H-TREE: TOTAL WIRE LENGTH AND PATH LENGTH

The result

A square of side S is divided into √N × √N equal square cells, with N = 4ᵏ and k = 1, 2, 3, … One sink sits at the centre of each cell, and the clock enters at the centre of the square, the root. The H-tree then has

  total wire length  L = (3/2) S (√N − 1)
  path length from the root to every sink  D = S (1 − 1/√N)

Lengths are counted along the centre lines of the wires, in the plane.

The question

In a model CMOS image sensor, 64 column-timing blocks are the sinks of such a tree. They form an 8 by 8 array on a square of side S = 8 mm. How do L and D respond, in sign and size, to each of these changes, made one at a time from this starting point?

(a) The side grows to 10 mm, with N kept.
(b) Each cell is split into four square cells with one block each, so that N becomes 256, with S kept.
(c) N becomes 256, with the cell side kept.
(d) The square is stretched into a rectangle of the same area, of width aS and height S/a, with N kept. The cells stretch in the same way, and the crossbar of every H lies along the width.

Comments on the result

1. On "the H-tree": which wires are meant?
An H on a square of side s has one crossbar of length s/2, centred in the square, and two uprights of length s/2, centred on the ends of the crossbar. Its four tips are the centres of the four quadrants. Each tip is in turn the centre of a square of side s/2 and carries the next smaller H or, on the smallest H's, a sink. One H therefore holds 3s/2 of wire, and the way from its centre to any tip is s/4 + s/4 = s/2.

2. On "(3/2) S (√N − 1)": where does the root of N come from?
Number the levels j = 0, 1, …, k − 1 from the root. Level j has 4ʲ H's on squares of side S/2ʲ. From one level to the next the count rises fourfold and the size halves, so the wire doubles: level j holds (3/2) S 2ʲ. The sum 1 + 2 + … + 2ᵏ⁻¹ equals 2ᵏ − 1, and 2ᵏ = √N.

3. On "S (1 − 1/√N)": why one value for all sinks?
Every path crosses one H per level, and at level j this costs S/2ʲ⁺¹ whichever tip it takes. The sum over the levels is S (1 − 2⁻ᵏ).
There is a second way to read D. A corner sink lies half a cell inside the edges, so its distance from the centre is S/2 − S/(2√N) in each of the two directions. The two distances add up to D. The path to a corner sink thus has no detour, and D can be predicted from the position of that sink.

4. On the two formulas together.
Division gives L/D = (3/2)√N. On a square, this ratio depends on N and not on S. It serves as a check on (a) to (c).

5. Starting values.
With √N = 8, L = 84 mm and D = 7 mm.

The responses

6. Change (a): larger side, same N.
Reasoning: the whole drawing is enlarged. Every segment grows by the same factor, so L and D both rise by that factor.
Calculation: the factor is 1.25. L becomes 105 mm and D becomes 8.75 mm.

7. Change (b): four times the blocks on the same square.
Reasoning: the old tree stays and gains one level. By comment 2 the new level holds (3/2) S √N, which exceeds all the old wire, (3/2) S (√N − 1). L must more than double. The corner sink moves outward by a quarter of an old cell side in each direction, so D rises by half an old cell side.
Calculation: replace √N by 2√N.
  L′/L = (2√N − 1)/(√N − 1) = 2.14
  D′/D = (2√N − 1)/(2(√N − 1)) = 1.07
L becomes 180 mm and D becomes 7.50 mm. The first factor is twice the second, as comment 4 requires when √N doubles.

8. Change (c): four times the blocks at the same cell side.
Reasoning: the new array consists of four copies of the old one, joined by one H on a square of side 2S. That H adds 3S of wire and puts a length S in front of every old path:
  L′ = 4L + 3S,  D′ = D + S.
L rises more than fourfold. Since D < S, D more than doubles.
Calculation: replace S by 2S and √N by 2√N.
  L′ = 3S (2√N − 1) = 360 mm, a factor of 4.29
  D′ = 2S (1 − 1/(2√N)) = 15 mm, a factor of 2.14
Both factors are twice those of (b), because the two final trees differ by a doubling of scale.

9. Change (d): same area, different shape.
Reasoning: each H has one bar along the width and two along the height. A slight stretch with a > 1 lengthens one bar and shortens two, so L falls. A path runs equally far along both directions in the square, so to first order in a − 1 its gain and loss cancel. What remains is of second order, and its sign needs the calculation.
Calculation: the H's of level j have a crossbar aS/2ʲ⁺¹ and two uprights S/(a 2ʲ⁺¹). Summing as in comments 2 and 3 gives
  L(a)/L(1) = (a + 2/a)/3 = 1 + (a − 1)(a − 2)/(3a)
  D(a)/D(1) = (a + 1/a)/2 = 1 + (a − 1)²/(2a)
D rises for every a ≠ 1. L falls for 1 < a < 2, returns to its old value at a = 2, and rises for a < 1 and for a > 2. Setting the derivative 1 − 2/a² to zero puts the least wire at a = √2. There L = 79.2 mm, a factor of 0.943, while D = 7.42 mm, a factor of 1.06. The total wire shrinks while every path grows.

The stretch a runs along the horizontal axis, and the curves show L(a)/L(1) and D(a)/D(1) with the area and N held fixed. The wire curve lies below 1 only between a = 1 and a = 2, with its shallow minimum at the marked a = √2. The path curve touches 1 at a = 1 and lies above it on both sides.

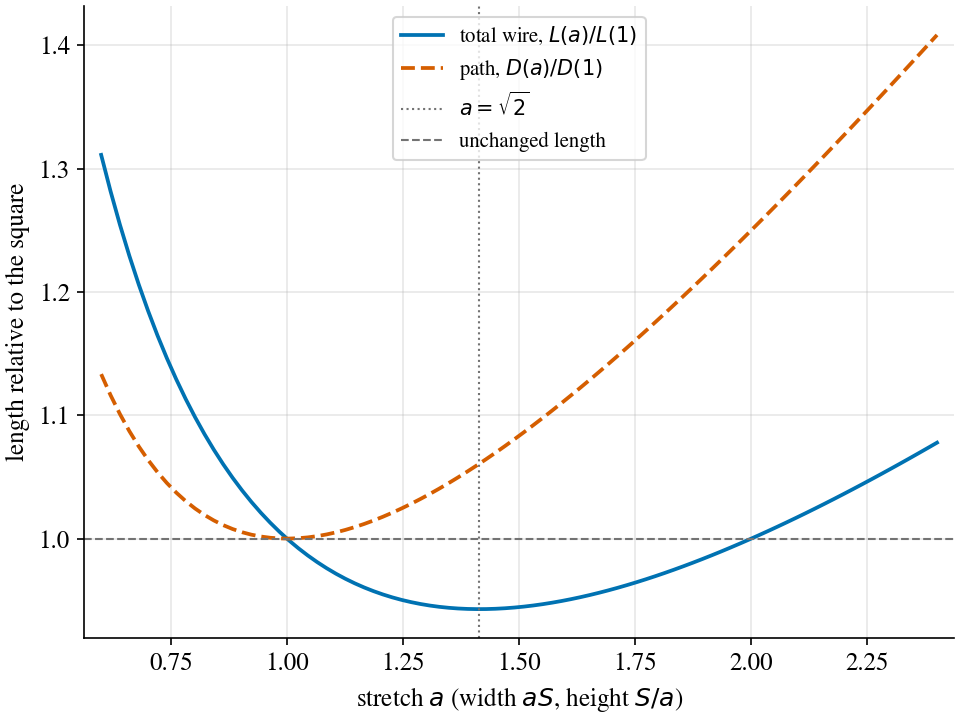

10. On "the crossbar lies along the width": does the orientation matter?
Keep the rectangle with a = √2 and turn the tree so that every crossbar lies along the height. This amounts to putting a = 1/√2 in the formulas. D(a) is unchanged when a is replaced by 1/a, so the paths keep their length. The wire factor becomes 1.18 instead of 0.943. On a square the two orientations give the same L.

11. From length to clock energy.
Let all wires have the same capacitance per length c, and let them swing fully between 0 and the supply voltage V, with one rise per clock period. The supply then delivers the charge cLV, and hence the energy cLV², to the wires in each period. With c and V kept, the factors found for L are also the factors for this energy. Change (b) raises it by 114 percent, although each path grows by 7.14 percent. Change (d) at a = √2 lowers it by 5.72 percent.

Answer in brief

(a) L and D both rise, by the factor 1.25.
(b) L rises by the factor 2.14, D by 1.07.
(c) L rises by the factor 4.29, D by 2.14.
(d) At a = √2, L falls to 0.943 of its old value and D rises by the factor 1.06.